# Size dispersion and the inhomogeneous linewidth: margin comments for the 1S and 1P lines of PbSe dots

**The result under comment.** Dots of radius $R$ occur with probability density $P(R)$, and a transition of energy $E(R)$ has line strength $f(R)$ in each dot. The ensemble line is

$$g(E)=P(R)\,f(R)\left|\frac{dR}{dE}\right|_{R=R(E)},$$

and for a narrow distribution with mean $R_0$ and standard deviation $\sigma_R$ its standard deviation is

$$\sigma_E=\left(2K-C\right)\frac{\sigma_R}{R_0}.$$

Here $K>0$ is the confinement energy of the electron-hole pair and $C>0$ the size of its Coulomb attraction, both at $R_0$.

**Premises.**

1. Each dot is a sphere with an impenetrable wall at $R$. Electron and hole have isotropic parabolic bands with masses $m_e$ and $m_h$, and $1/\mu=1/m_e+1/m_h$. One valley is treated, without coupling to others.
2. The Coulomb attraction is taken to first order and screened by one dielectric constant $\varepsilon$ inside and outside the dot. Electron-hole exchange is left out.
3. The line of a single dot is a delta function in energy, and the bulk gap $E_g$ does not depend on $R$.
4. "1S" means the pair with both particles in 1S envelopes, "1P" the pair with both in 1P envelopes.

## Where the factor $|dR/dE|$ comes from

By premise 3 the ensemble line is a sum of delta functions:

$$g(E)=\int P(R)\,f(R)\,\delta\big(E-E(R)\big)\,dR .$$

Let $E(R)$ be strictly decreasing on the support of $P$. Then one radius $R(E)$ contributes at each energy. Changing the variable from $R$ to $E'=E(R)$ gives $dR=|dR/dE'|\,dE'$ once the limits are put in ascending order, and the delta function picks out $E'=E$. This is the stated $g(E)$. Its area is the mean of $f$, so averages over the line are averages over $R$ with weight $Pf$, divided by that mean.

## Why the confinement energy goes as $1/R^2$

The envelopes that are regular at the centre are $j_l(qr)\,Y_{lm}$, with kinetic energy $\hbar^2q^2/2m$. The wall demands $j_l(qR)=0$, so $q=\chi_l/R$, where $\chi_l$ is the first positive zero of $j_l$. For $l=0$ this is $\chi_0=\pi$. For $l=1$ it is the first positive root of $\tan\chi=\chi$, which is $\chi_1=$ 4.4934. Adding the electron and hole energies gives

$$K_l(R)=\frac{\hbar^2\chi_l^2}{2\mu R^2}\equiv\frac{a_l}{R^2}.$$

Hence $K_P/K_S=(\chi_1/\pi)^2=$ 2.046 at every radius and for every choice of masses.

## Why the Coulomb term goes as $1/R$, and which 1P pair is meant

With $x=r/R$, the radial densities on $0<x<1$ contain no $R$:

$$w_S(x)=2\sin^2\pi x,\qquad w_P(x)=\frac{2}{\sin^2\chi_1}\left(\frac{\sin\chi_1x}{\chi_1x}-\cos\chi_1x\right)^2 .$$

The mean of $1/|\mathbf r_e-\mathbf r_h|$ is therefore a pure number $B_l$ divided by $R$, and

$$C_l(R)=B_l\,\frac{e^2}{4\pi\varepsilon_0\varepsilon R}\equiv\frac{b_l}{R}.$$

**1S.** The angular average of $1/|\mathbf r_e-\mathbf r_h|$ is one over the larger radius. The two orderings of the radii contribute equally, so

$$B_S=2\int_0^1\!dx\,\frac{w_S(x)}{x}\int_0^x\!w_S(y)\,dy .$$

The inner integral is $x-\sin(2\pi x)/2\pi$. Using $2\sin^2\pi x=1-\cos2\pi x$ in the outer one,

$$B_S=2-\frac1\pi\left[\mathrm{Si}(2\pi)-\tfrac12\mathrm{Si}(4\pi)\right],$$

which is 1.786.

**1P.** There are nine pair states $\varphi_m(\mathbf r_e)\,\varphi^*_{m'}(\mathbf r_h)$. With a Bloch matrix element that does not depend on the envelope, the optical amplitude of a pair function $\Psi$ is proportional to $\int\Psi(\mathbf r,\mathbf r)\,d^3r$. For a combination with coefficients $c_{mm'}$ this integral is $\sum_m c_{mm}$. It vanishes for every state orthogonal to

$$\Psi_P=\frac1{\sqrt3}\sum_m\varphi_m(\mathbf r_e)\,\varphi_m^*(\mathbf r_h).$$

So $\Psi_P$ carries the whole strength. It is also the one rotationally invariant state among the nine, so the Coulomb interaction does not couple it to the other eight.

By the addition theorem the angular part of $\Psi_P$ is proportional to $\cos\gamma$, where $\gamma$ is the angle between $\mathbf r_e$ and $\mathbf r_h$. The normalised density of $v=\cos\gamma$ is $\tfrac32v^2$. Expand $1/|\mathbf r_e-\mathbf r_h|$ in Legendre polynomials. Since $v^2$ contains $P_0$ and $P_2$ alone, two terms survive, with averages $\langle P_0\rangle=1$ and $\langle P_2\rangle=\tfrac25$:

$$\left\langle\frac1{|\mathbf r_e-\mathbf r_h|}\right\rangle_{\rm angles}=\frac1{r_>}+\frac25\,\frac{r_<^2}{r_>^3}.$$

Here $r_<$ and $r_>$ are the smaller and larger radius. The radial average follows as for 1S:

$$B_P=2\int_0^1\!dx\,w_P(x)\int_0^x\!dy\,w_P(y)\left[\frac1x+\frac25\frac{y^2}{x^3}\right],$$

which is 1.889.

The squared optical amplitudes of the two pairs stand in the ratio one to three and do not depend on $R$. If no other factor of the line strength varies with $R$, then $f$ is constant for each line.

## The derivative, its sign and its range

The transition energy is

$$E(R)=E_g+\frac a{R^2}-\frac bR .$$

Differentiating twice,

$$E'=-\frac{2K-C}{R},\qquad E''=\frac{2(2K-C)+2K}{R^2}.$$

The factor 2 in front of $K$ is the exponent of $1/R^2$. The Coulomb term enters with the opposite sign because attraction weakens as the dot grows.

The energy falls with $R$ as long as $2K>C$, that is for $R<2a/b$. There $E''>0$ as well, because $2K-C$ and $K$ are both positive, so the curve is also convex. Solving the quadratic equation for $1/R$ on this branch gives

$$\frac1{R(E)}=\frac{b+D}{2a},\qquad D=\sqrt{b^2+4a(E-E_g)} .$$

Since $D=2a/R-b$, the slope is $|E'|=D/R^2$, and the ensemble line becomes

$$g(E)=P(R)\,f(R)\,\frac{R^2}{D}\quad\text{at }R=R(E).$$

## What "narrow" buys, and why $f$ drops out of the width

Let $P$ be symmetric about $R_0$, and write $\delta=R-R_0$ and $m_4=\langle\delta^4\rangle$. From here on derivatives are taken at $R_0$. With smooth $f$, put $f(R)=f(R_0)(1+\eta\delta+\dots)$ with $\eta=f'/f$. The weighted moments are

$$\langle\delta\rangle_f=\eta\sigma_R^2+O(\sigma_R^4),\qquad \langle\delta^2\rangle_f=\sigma_R^2+O(\sigma_R^4).$$

The order symbols refer to shrinking $\sigma_R$ at fixed shape of $P$. The weight moves the mean radius in second order, and it changes the variance in fourth order. With $E=E(R_0)+E'\delta+\tfrac12E''\delta^2+\dots$ the variance of the line is

$$\sigma_E^2=E'^2\sigma_R^2+O(\sigma_R^4).$$

Taking the root and inserting $|E'|=(2K-C)/R_0$ gives the stated width.

For a Gaussian $P$ and constant $f$ the next term can be written out. The square of $\tfrac12E''\delta^2$ contributes $\tfrac14E''^2(m_4-\sigma_R^4)$. The product of the linear term with $E'''\delta^3/3!$ contributes $\tfrac13E'E'''m_4$. With $m_4=3\sigma_R^4$,

$$\sigma_E^2=E'^2\sigma_R^2+\left(\tfrac12E''^2+E'E'''\right)\sigma_R^4+\dots,\qquad E'''=-\frac{3!}{R_0^3}\big[2(2K-C)+C\big].$$

Both added terms are positive where $2K>C$, so the leading formula approaches the width from below.

## Why the 1P line is broader than the 1S line

Both lines come from the same dots and share $\sigma_R/R_0$. Their widths therefore stand in the ratio

$$\frac{\sigma_P}{\sigma_S}=\frac{2K_P-C_P}{2K_S-C_S}.$$

Without the Coulomb terms this is $K_P/K_S$, and each width is $2K\sigma_R/R_0$, proportional to the confinement energy. To see what the attraction does, put $K_P=\kappa K_S$ and $C_P=\beta C_S$ with $\beta=B_P/B_S$. Then

$$(2K_P-C_P)-\kappa(2K_S-C_S)=(\kappa-\beta)\,C_S .$$

The values of $\chi_1$, $B_S$ and $B_P$ give $\beta=$ 1.06, which is smaller than $\kappa$. The right side is positive, and the width ratio exceeds $K_P/K_S$: the attraction takes a larger fraction off the 1S width than off the 1P width.

## Why a symmetric $P(R)$ gives a high-energy tail

Let $f$ be constant, and let the support of $P$ lie in $0<R<2a/b$. Radii $R_0-d$ and $R_0+d$ are equally probable. Strict convexity of $E(R)$ says

$$E(R_0-d)-E(R_0)>E(R_0)-E(R_0+d).$$

In every such pair the smaller dot lies farther above $E(R_0)$ than the larger one lies below it. Half of the strength lies on either side of $E(R_0)$, and the upper half reaches farther.

**The third moment, with the weight kept.** Put $X=E'\delta+\tfrac12E''\delta^2$. To the orders needed,

$$\langle X\rangle_f=\left(\eta E'+\tfrac12E''\right)\sigma_R^2,\quad \langle X^2\rangle_f=E'^2\sigma_R^2,\quad \langle X^3\rangle_f=\left(\eta E'^3+\tfrac32E'^2E''\right)m_4 .$$

The third central moment $\langle X^3\rangle_f-3\langle X\rangle_f\langle X^2\rangle_f+2\langle X\rangle_f^3$ is then

$$\mu_3=\tfrac32E'^2E''\,(m_4-\sigma_R^4)+\eta E'^3\,(m_4-3\sigma_R^4)+\dots$$

The first term is positive for every symmetric density, because $m_4>\sigma_R^4$. The second can have either sign. It vanishes for constant $f$, and it vanishes for a Gaussian $P$ with any smooth $f$. For a Gaussian the skewness is

$$\frac{\mu_3}{\sigma_E^3}=\frac{3E''\sigma_R}{|E'|}$$

to leading order.

**Peak and mean are different energies.** For a Gaussian $P$ and constant $f$, $\ln g=-\delta^2/2\sigma_R^2-\ln|E'(R)|$ up to a constant. It is stationary at $\delta=\sigma_R^2E''/|E'|$ to leading order, a radius larger than $R_0$. Hence

$$E_{\rm peak}=E(R_0)-E''\sigma_R^2,\qquad \langle E\rangle=E(R_0)+\tfrac12E''\sigma_R^2 .$$

The Jacobian pulls the peak down while the tail pulls the mean up.

## Numbers for PbSe dots

**Inputs.** The dots have mean radius $R_0=$ 4 nm. The masses are assumed model parameters, $m_e=$ 0.1 and $m_h=$ 0.1 free-electron masses. The compiled high-frequency dielectric constant, $\varepsilon=$ 22.9 (Pishtshev 2010), serves for the screening. The lattice constant is 6.124 Å (arXiv:1512.09373).

The standard deviation of the diameter is set to one spacing of the atomic planes normal to a cube edge, half a lattice constant in rock salt. The radius then has $\sigma_R=$ 0.153 nm, or $\sigma_R/R_0=$ 3.83 %. $P$ is a Gaussian cut off 6 standard deviations from its mean on either side, which changes its second and fourth moments by less than one part in a hundred thousand. $f$ is constant.

**Premises checked.** For both lines $C$ is below a tenth of $K$, and the largest radius in the distribution is below $2a/b$.

| Quantity | 1S | 1P |
|---|---|---|
| $K$ (meV) | 470 | 962 |
| $C$ (meV) | 28.1 | 29.7 |
| $E(R_0)-E_g$ (meV) | 442 | 932 |
| $\sigma_E=(2K-C)\sigma_R/R_0$ (meV) | 34.9 | 72.5 |
| $\sigma_E$ from the full average over $P(R)$ (meV) | 35.3 | 73.4 |
| Skewness from the full average | 0.354 | 0.353 |
| Peak below $E(R_0)$, $E''\sigma_R^2$ (meV) | 4.05 | 8.37 |

**One step written out.** For 1S, $2K-C$ is 912 meV, and multiplying by $\sigma_R/R_0$ gives 34.9 meV. For 1P, $2K-C$ is 1890 meV, which gives 72.5 meV.

**Sensitivity to the screening.** With the compiled static constant 280 (Rakita 2019) in place of the high-frequency one, the 1S width becomes 35.9 meV.

In this model the 1P line is 2.08 times as broad as the 1S line, slightly more than the ratio 2.05 of the confinement energies, and both lines have their tail on the high-energy side.

How do the two line shapes compare when each is measured from its own $E(R_0)$? The plot shows $g(E)$ scaled to unit area, for constant $f$, $R_0=$ 4 nm, $\sigma_R=$ 0.153 nm and $\varepsilon=$ 22.9. The 1P line is lower and about twice as broad, and both lines fall off more slowly towards high energy than towards low energy.

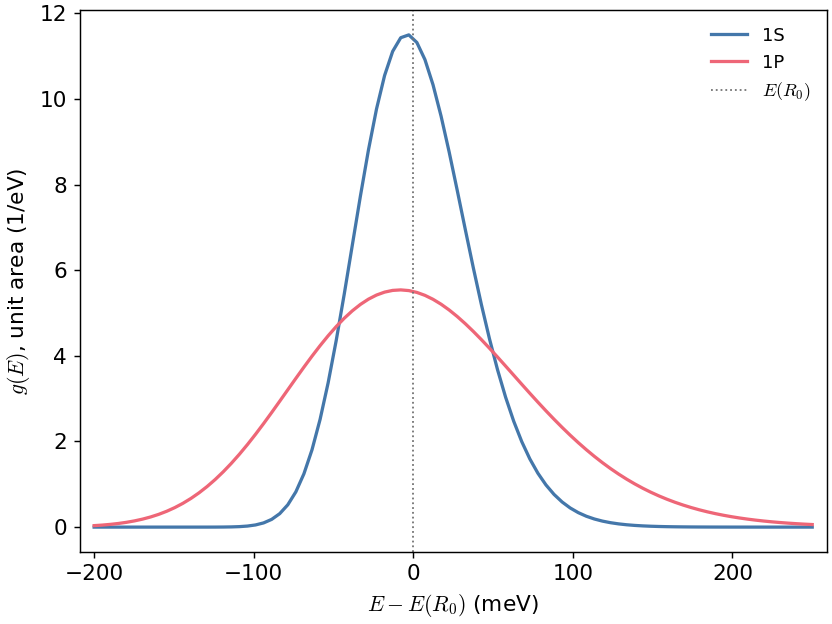

